Cell parameters and polyhedral volume ratio of rigidly tilted perovskites

1. Premises and conventions

The structure is a perovskite ABO₃. Each B atom is the centre of a BO₆ octahedron, and each O atom is a corner shared by two octahedra. Four premises are used.

(P1) Every octahedron is regular, with the same centre-to-corner distance d. It can turn but not deform.

(P2) The corner connections are those of the untilted cubic framework.

(P3) Neighbouring octahedra are turned according to one of the patterns a⁻a⁻c⁺, a⁰a⁰c⁻ or a⁻a⁻a⁻. In this notation of Glazer, the three letters stand for the rotations about the three pseudocubic axes, and equal letters mean equal magnitudes. The superscript tells whether successive octahedra along that axis turn in the same sense (+), in opposite senses (−) or not at all (0).

(P4) The tilts are small enough that the octahedra do not overlap and that the surfaces which separate neighbouring A polyhedra in Section 5 can be drawn outside the octahedra and without crossing one another.

Rotations are active: a rotation matrix Q carries a corner of the untilted octahedron from position d p to position d Q p, measured from the centre, where p is a unit vector. All tilt angles lie between −90° and 90°. V_B is the volume of one octahedron. V_A is the volume of the polyhedron of twelve O atoms around an A atom, averaged over the A sites.

2. The vector between two linked octahedra

Let an octahedron with orientation Q share the corner in direction p with a neighbour of orientation Q′. Seen from the first centre, the shared O atom lies at d Q p. A regular octahedron is centrosymmetric, and in the untilted framework the shared atom lies in direction −p from the neighbour. Seen from the neighbour, it therefore lies at −d Q′p. The vector from the first B atom to the second is the difference of these two positions:

L(p) = d (Q + Q′) p.   (1)

The framework closes if L(p) has the same value for every octahedron in the structure. All B positions are then sums of three fixed vectors, and every ring of octahedra returns to its starting point.

3. The pattern a⁻a⁻c⁺ in space group Pbnm

Orientations of the neighbours

Orthogonal axes are taken along the cell edges a, b and c. The corners of the untilted octahedron lie along ±p₁, ±p₂ and ±p₃, with

p₁ = (1, 1, 0)/√2,  p₂ = (−1, 1, 0)/√2,  p₃ = (0, 0, 1).

These are the pseudocubic directions. The cell holds four formula units, and the B atoms occupy inversion centres. The neighbours of a B atom lie at ±(a/2, b/2, 0), ±(−a/2, b/2, 0) and ±(0, 0, c/2).

In Pbnm a glide plane perpendicular to a relates neighbours within a layer, and a mirror plane perpendicular to c relates neighbours in successive layers. Their linear parts are

M_a = diag(−1, 1, 1) and M_c = diag(1, 1, −1).

A reflection M carries the corner directions Qp into MQp = (MQM)(Mp), because M² = 1. Since Mp is again one of the six untilted corner directions, the reflected octahedron has orientation MQM. The in-plane neighbours thus have Q′ = M_a Q M_a, and the neighbours along c have Q′ = M_c Q M_c.

The linkage conditions

Forming M_a Q M_a reverses the sign of those elements of Q that have exactly one index a. In the sum Q + M_a Q M_a these elements cancel and all others double. Equation (1) with p = p₁ then gives

L(p₁) = √2 d (Q_aa, Q_bb, Q_cb).

This vector must equal (a/2, b/2, 0). Hence

a = √8 d Q_aa,  b = √8 d Q_bb,  Q_cb = 0.   (2)

The direction p₂ gives L(p₂) = √2 d (−Q_aa, Q_bb, Q_cb), which equals (−a/2, b/2, 0) under the same conditions.

For a link along c, the elements with exactly one index c cancel, so that L(p₃) = 2d (0, 0, Q_cc). This must equal (0, 0, c/2), hence

c = 4d Q_cc.   (3)

The remaining octahedra follow by reflection. In the next layer, the in-plane link is M_c L(p₁), which equals L(p₁) because its c component is zero. Starting from an in-plane neighbour, the link along c is M_a L(p₃), which equals L(p₃) because its a component is zero. The same argument holds for p₂, so the framework closes.

Solving for the orientation

A rotation has three free parameters. The condition Q_cb = 0 leaves two. The second column of Q is a unit vector without a c component and can be written

g = (sin φ, cos φ, 0).

Let f = (cos φ, −sin φ, 0) and z = (0, 0, 1). The three vectors f, g and z are orthonormal, with f × g = z and z × g = −f. The first column of Q is a unit vector perpendicular to g. It therefore has the form α f + sin θ z, with α² = cos²θ. For a proper rotation the third column is the cross product of the first two:

(α f + sin θ z) × g = α z − sin θ f.

Its c component is Q_cc = α. Equation (3) requires Q_cc > 0, so α = cos θ. The matrix is

Q = [ cos θ cos φ,  sin φ,  −sin θ cos φ ;
    −cos θ sin φ,  cos φ,  sin θ sin φ ;
    sin θ,  0,  cos θ ],   (4)

with rows separated by semicolons. It is the product of a rotation of magnitude |θ| about b, carried out first, and a rotation of magnitude |φ| about c.

This form confirms the tilt pattern. Since p₁ + p₂ points along b, the axis b is equally inclined to the two pseudocubic directions p₁ and p₂, and a rotation about b counts equally for both. A reflection reverses rotations about axes that lie in its plane and keeps rotations about its normal. M_a reverses both θ and φ, while M_c reverses θ and keeps φ. The rotation θ thus alternates along p₁ and p₂, and the rotation φ keeps its sense along c. This is a⁻a⁻c⁺.

Cell parameters

The diagonal elements of (4), inserted into (2) and (3), give

a = √8 d cos θ cos φ,
b = √8 d cos φ,
c = 4d cos θ.   (5)

These relations can be inverted by forming ratios:

cos θ = a/b,  cos φ = √2 a/c,  d = bc/(4a).   (6)

Define the angle Φ, between 0 and 90°, by

cos Φ = cos θ cos φ.

Multiplying the first two relations of (6) yields

cos Φ = √2 a²/(bc).   (7)

Since Q_aa = cos Φ, the angle Φ is the angle between the a axis and its image under Q. It has to be distinguished from the total rotation angle Ω of the octahedron. The trace of a rotation matrix is 1 + 2 cos Ω, so (4) gives

cos Ω = (cos θ cos φ + cos θ + cos φ − 1)/2.

Subtracting cos Φ and factorising,

cos Ω − cos Φ = −(1 − cos θ)(1 − cos φ)/2.

The right-hand side is zero if θ or φ vanishes and negative otherwise. With both tilts present, Ω is therefore larger than Φ.

4. The patterns a⁰a⁰c⁻ and a⁻a⁻a⁻

Common form

In both patterns one rotation through an angle ω about a fixed unit vector n describes the octahedron, and each of its six neighbours has the inverse rotation. For a⁰a⁰c⁻, n lies along the pseudocubic c axis. For a⁻a⁻a⁻, n lies along the body diagonal of the pseudocubic cell.

Rodrigues' formula splits a rotation matrix into a symmetric and an antisymmetric part:

Q = cos ω 1 + (1 − cos ω) n nᵀ + sin ω K,

where K v = n × v for every vector v. The inverse rotation has the opposite sign of ω, and its antisymmetric part cancels in the sum. With Q′ = Q⁻¹, equation (1) becomes

L(p) = 2d S p,  S = cos ω 1 + (1 − cos ω) n nᵀ.   (8)

The sum Q + Q⁻¹ is the same whichever of the two octahedra is taken first, so the framework closes.

Let e₁, e₂ and e₃ be the pseudocubic unit vectors. The links A_i = 2d S e_i span a parallelepiped that holds one formula unit. Its volume is 8d³ det S. The matrix S has the eigenvalue 1 along n and the eigenvalue cos ω for the two directions perpendicular to n. Hence det S = cos²ω, and the volume per formula unit is

V = 8d³ cos²ω.   (9)

Cell edges for a⁰a⁰c⁻

With n = e₃, equation (8) gives

A₁ = 2d cos ω e₁,  A₂ = 2d cos ω e₂,  A₃ = 2d e₃.

One step along any link reverses the rotation, so a lattice translation must consist of an even number of steps. The translations A₁ + A₂, A₂ − A₁ and 2A₃ span a tetragonal cell with

a = b = √8 d cos ω,  c = 4d.   (10)

Its volume is 32d³ cos²ω, which by (9) corresponds to four formula units. Equations (10) have the form of (5) with θ = 0 and φ = ω, and (7) reduces to cos ω = √2 a/c.

Cell edges for a⁻a⁻a⁻

With n = (1, 1, 1)/√3, the difference e₁ − e₂ is perpendicular to n, so S multiplies it by cos ω. The sum e₁ + e₂ + e₃ is parallel to n and is unchanged by S. The translation A₁ − A₂ has two steps and is allowed. The translation A₁ + A₂ + A₃ has three steps and must be doubled. The hexagonal cell edges are the lengths of these translations:

a_h = √8 d cos ω,  c_h = 4√3 d.   (11)

It follows that cos ω = √6 a_h/c_h. The hexagonal cell volume (√3/2) a_h² c_h equals 48d³ cos²ω, which by (9) corresponds to six formula units.

5. The polyhedral volume ratio

The octahedron

Four corners of the octahedron form a square with diagonal 2d and area 2d². The other two corners are the apices of two pyramids of height d on this square. Therefore

V_B = 2 · (1/3) · 2d² · d = 4d³/3.   (12)

The space left for A

In the untilted structure, eight B atoms form a cube around each A atom. The octahedra cut off the eight corners of the cube. What remains is a polyhedron with twelve O corners, eight triangular faces and six square faces. The triangles are faces of octahedra. Each square is shared by two A polyhedra. Octahedra and A polyhedra together fill space.

By (P2) the same faces connect the same atoms after tilting. The triangles stay plane because three points lie in a plane. The four O atoms of a former square may leave a common plane. A surface spanned by their ring and drawn as in (P4) then serves as the boundary between the two adjacent A polyhedra. The choice among such surfaces does not affect the average V_A, since a shift of the surface adds to one polyhedron the volume that it takes from the other. By (P4) octahedra and A polyhedra still fill space without overlap. There is one A and one B atom per formula unit, so with V the volume per formula unit

V_A = V − V_B.   (13)

The ratio

For a⁻a⁻c⁺, equations (5) give the cell volume

abc = (√8 · √8 · 4) d³ cos²θ cos²φ = 32d³ cos²Φ.

Division by four formula units gives V = 8d³ cos²Φ. For a⁰a⁰c⁻ and a⁻a⁻a⁻, equation (9) has the same form with Φ replaced by |ω|. Inserting V and (12) into (13) and dividing by V_B,

V_A/V_B = 8d³ cos²Φ/(4d³/3) − 1,

and therefore

V_A/V_B = 6 cos²Φ − 1 = 5 − 6 sin²Φ.   (14)

The ratio is 5 without tilt and decreases as Φ grows. In terms of the measured cell edges, (7) and (10) turn (14) into

V_A/V_B = 12a⁴/(b²c²) − 1 for a⁻a⁻c⁺,
V_A/V_B = 12a²/c² − 1 for a⁰a⁰c⁻.   (15)

How strongly does tilting lower the volume ratio? The plot shows V_A/V_B from (14) against Φ for a⁻a⁻c⁺, or against |ω| for the other two patterns; the distance d cancels. The curve starts flat at the untilted value and then falls ever more steeply, reaching 4.30 at 20°.

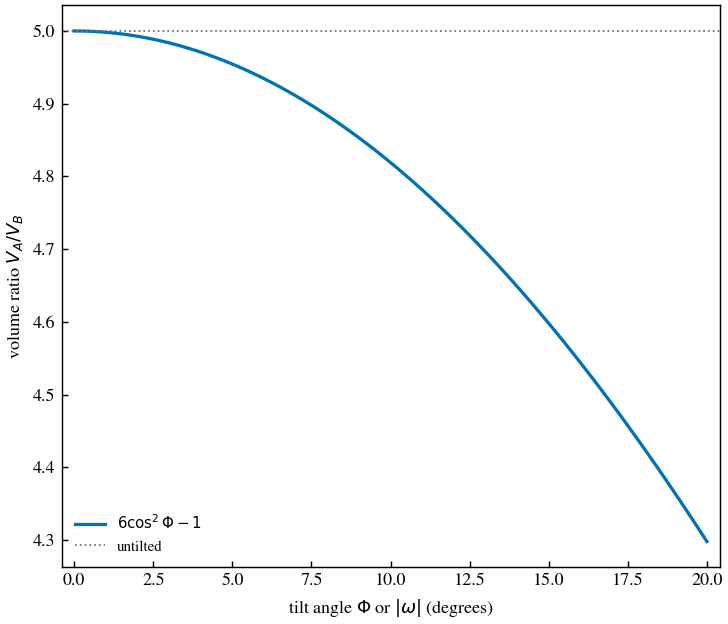

Direct integration for a⁰a⁰c⁻

In this pattern V_A can also be found from plane sections. At height z above a layer of B atoms, with |z| ≤ d, the section through an octahedron is a square with half-diagonal d − |z| and area 2(d − |z|)². The area per B atom in the layer is 4d² cos²ω. The part of the section outside the octahedron, integrated over one layer spacing 2d, is

V_A = 2 ∫₀ᵈ [4d² cos²ω − 2(d − z)²] dz = 8d³ cos²ω − 4d³/3.

Division by 4d³/3 gives 6 cos²ω − 1, in agreement with (14).

6. Numerical illustration: SrTiO₃ with the tilt pattern a⁰a⁰c⁻

The setting is SrTiO₃ below 105 K, with the pattern a⁰a⁰c⁻. The model needs a distance d and an angle ω.

The distance is taken from the cubic structure, where ω = 0 and the cubic edge a₀ equals 2d. The compiled room-temperature value is a₀ = 3.905 Å (Zhang 2017), which gives d = 1.9525 Å. The model assumes that this distance is unchanged in the tilted structure. The rotation angle is an assumed parameter, ω = 2°. The results below are those of the model.

Equations (10) give the tetragonal cell edges:

a = √8 d cos ω = 5.5191 Å,
c = 4d = 7.8100 Å.

The pseudocubic edges are a/√2 = 3.9026 Å and c/2 = 3.9050 Å. Their ratio is c/(√2 a) = 1/cos ω = 1.00061. The rotation shortens the two edges perpendicular to its axis and leaves the third unchanged.

Equation (12) gives the octahedral volume V_B = 9.9246 Å³. Equation (9) gives the volume per formula unit V = 59.475 Å³. The difference is V_A = 49.550 Å³. The volume ratio is

V_A/V_B = 6 cos²ω − 1 = 4.9927.

Compared with the untilted value 5, the ratio is lower by 6 sin²ω = 0.00731. The volume per formula unit is lower than a₀³ by the fraction sin²ω, or 0.122 %. Since V_B is fixed, the A polyhedron takes up this entire loss of volume.